# Al flag in a Si 220 interferometer: which way does the O beam move?

**Question.** My level three-blade Laue interferometer runs at 1.9 Å with an Al flag in one path. I change one thing at a time: flag temperature, crystal temperature, wavelength, tilt, magnetic field. Does the forward (O) beam brighten or dim, and by how much?

## What I need first

Path I is transmitted at the first blade, path II is reflected there. The flag stands in path II, and $\chi$ is the phase of path II minus that of path I, for waves $e^{i(kx-\omega t)}$.

**Blades.** I take three identical, non-absorbing blades cut from one perfect lattice, with equal gaps. In symmetric two-beam Laue theory, with the origin at an inversion centre and a common phase removed, each blade acts on the (O, H) amplitudes as

$$S=e^{-i\zeta M},\qquad M=\begin{pmatrix}y&1\\1&-y\end{pmatrix},$$

where $\zeta$ is the scaled thickness and $y$ the scaled deviation from the Bragg condition. Since $M^2=(1+y^2)\,\mathbb 1$, with $q=\sqrt{1+y^2}$,

$$t=\cos\zeta q-\frac{iy}{q}\sin\zeta q,\qquad r=-\frac{i}{q}\sin\zeta q .$$

Here $t$ is the O→O amplitude, $t^*$ the H→H amplitude, and $r$ serves both reflections. Let $R=|r|^2$ and $T=|t|^2=1-R$. Both paths to O contain one transmission and two reflections:

$$\psi_O=t\,r^2(1+e^{i\chi}),\qquad I_O=2TR^2(1+\cos\chi).$$

To H, path I gives $t\,r\,t^*=Tr$ and path II gives $r^3=-Rr$, so

$$I_H=R\,(T^2+R^2-2TR\cos\chi),\qquad I_O+I_H=R .$$

What O loses, H gains. If $\chi$ is the same for all $y$, summing over $y$ preserves both the form $1+\cos\chi$ in O and this balance.

**Flag.** For number density $N$ and coherent scattering length $b$, the wave number inside obeys $K^2=k^2-4\pi Nb$. To first order in $Nb/k^2$, a slab of thickness $D$ normal to the beam gives

$$\chi=(K-k)D=-Nb\lambda D .$$

**Working point.** I use a model flag with assumed $N$ = 60 nm⁻³ and assumed $b$ = 3.4 × 10⁻¹⁵ m. With $D$ = 5 mm, $\chi$ = −194 rad. An auxiliary phase, held fixed during each change, brings the total to $\Phi=-\pi/2$ modulo $2\pi$. I record O divided by its phase-averaged mean:

$$s=1+\cos\Phi,\qquad s=1+\sin\delta\chi\ \text{ after a shift } \delta\chi .$$

For $|\delta\chi|<\pi$, a positive shift brightens O and a negative one dims it.

## Reasoning before numbers

1. **Warm the flag.** My first impulse is "thicker flag, more negative phase". But the number of nuclei is fixed. Free isotropic expansion lowers $N$ as the inverse cube of length while $D$ grows as its first power. The product $ND$ falls, $\chi$ becomes less negative, and O brightens.

2. **Warm the silicon instead.** I keep the flag's temperature, the Bragg angle and a white incident beam. The lattice spacing $d$ grows, so $\lambda=2d\sin\theta$ selects a longer wavelength. The flag phase becomes more negative and O dims.

3. **Raise the wavelength.** I turn the crystal to the new Bragg angle and reset the flag normal to its beam. Again $|\chi|$ grows and O dims.

4. **Raise the wavelength with the flag faces parallel to the (220) planes.** The flag now turns with the crystal. The beam meets its faces at angle $\theta$, so the path inside is $D/\sin\theta$ to first order. A longer wavelength means a larger $\theta$ and a shorter path. Bragg's law makes the two effects cancel:
$$\chi_\parallel=-\frac{Nb\lambda D}{\sin\theta}=-2dNbD .$$
O should stay put.

5. **Tilt the interferometer about the horizontal incident beam, lifting path II.** The neutron on the higher level segment has less kinetic energy and a smaller wave number. Path II lags and O dims.

6. **Put a magnetic field on path II, with an unpolarised beam.** The two spin states along the field acquire opposite phases. At mid-fringe one brightens O as much as the other dims it, so I expect no change. At a fringe maximum both dim it at first.

## Now the sizes

**Temperatures.** I use the compiled linear expansion coefficients at 293 K from Kaye and Laby Online (NPL): 23.1 ppm/K for Al and 2.6 ppm/K for Si. I hold them constant over a rise of $\Delta T$ = 20 K from there. Then

$$\delta\chi_{\rm Al}=\chi\left[(1+\beta_{\rm Al}\Delta T)^{-2}-1\right],\qquad \delta\chi_{\rm Si}=\chi\,\beta_{\rm Si}\Delta T .$$

To first order their ratio is $\delta\chi_{\rm Si}/\delta\chi_{\rm Al}=-\beta_{\rm Si}/(2\beta_{\rm Al})$. The flag's temperature matters more than the crystal's here.

**Wavelength.** A fractional rise $\varepsilon$ = 0.1% gives $\delta\chi=\varepsilon\chi$ for the normal flag. For the parallel flag, an assumed spacing $d$ = 1.92 Å gives $\chi_\parallel$ = −392 rad. This phase is larger in magnitude than that of the normal flag, yet its first-order wavelength response is zero.

**Tilt.** For thin blades a distance $L$ apart, each path segment has length $\ell=L/\cos\theta$, and the enclosed area is

$$A=\ell^2\sin2\theta=2L^2\tan\theta .$$

At tilt $\alpha$ the two level segments differ in height by $\ell\sin2\theta\sin\alpha$. The two rising segments contribute equally and cancel. Along the undisturbed paths, to first order in the ratio of gravitational to kinetic energy, $\delta k=-m^2gz/(\hbar^2k)$ at height $z$, hence

$$\delta\chi_g=-\frac{2\pi\lambda m^2gA\sin\alpha}{h^2}.$$

With an assumed $L$ = 3 cm, the area is 10.2 cm². I take $g$ = 9.81 m/s² and $\alpha$ = 0.01 rad.

| Change | $\delta\chi$ (rad) | Change of O relative to its mean (%) |
|---|---:|---:|
| Flag warmed by 20 K | 0.179 | 17.8 |
| Silicon warmed by 20 K | −0.0101 | −1.01 |
| $\lambda$ up by 0.1%, normal flag | −0.194 | −19.3 |
| $\lambda$ up by 0.1%, parallel flag | 0 | 0 |
| Tilt by 0.01 rad, path II up | −0.767 | −69.4 |

The signs agree with the reasoning. Lowering path II instead reverses the sign of the last row.

**Field.** Let $\varphi$ be the Larmor precession angle accumulated in the field. Precession is the phase difference between the two spin states, so each state carries half of it, with opposite signs. Averaging their O signals gives

$$s=\tfrac12\left[1+\cos(\Phi+\varphi/2)\right]+\tfrac12\left[1+\cos(\Phi-\varphi/2)\right]=1+\cos\Phi\cos\frac{\varphi}{2}.$$

At $\Phi=-\pi/2$ this stays at 1 for every $\varphi$, as expected. I therefore reset the auxiliary phase to $\Phi=0$:

| Larmor angle $\varphi$ | $s$ |
|---:|---:|
| 0 | 2 |
| $\pi$ | 1 |
| $2\pi$ | 0 |
| $4\pi$ | 2 |

One full turn of the spin takes O from its maximum to zero, because the spinor has changed sign. The second turn restores the beam: the period in Larmor angle is $4\pi$.

The plot below shows $s$ for the unpolarised beam against $\varphi/\pi$, with the auxiliary phase held at $\Phi=0$ or at $\Phi=-\pi/2$. From the fringe maximum, O falls to zero at $\varphi=2\pi$ and recovers fully only at $4\pi$, while at mid-fringe it does not respond to the field at all.

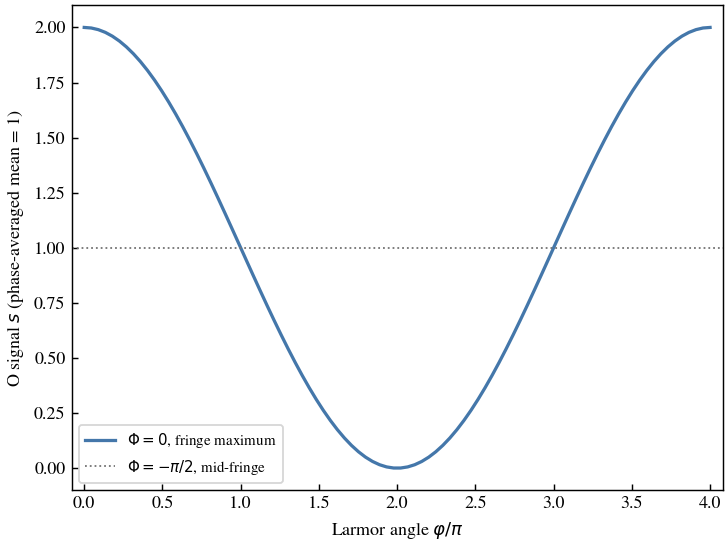

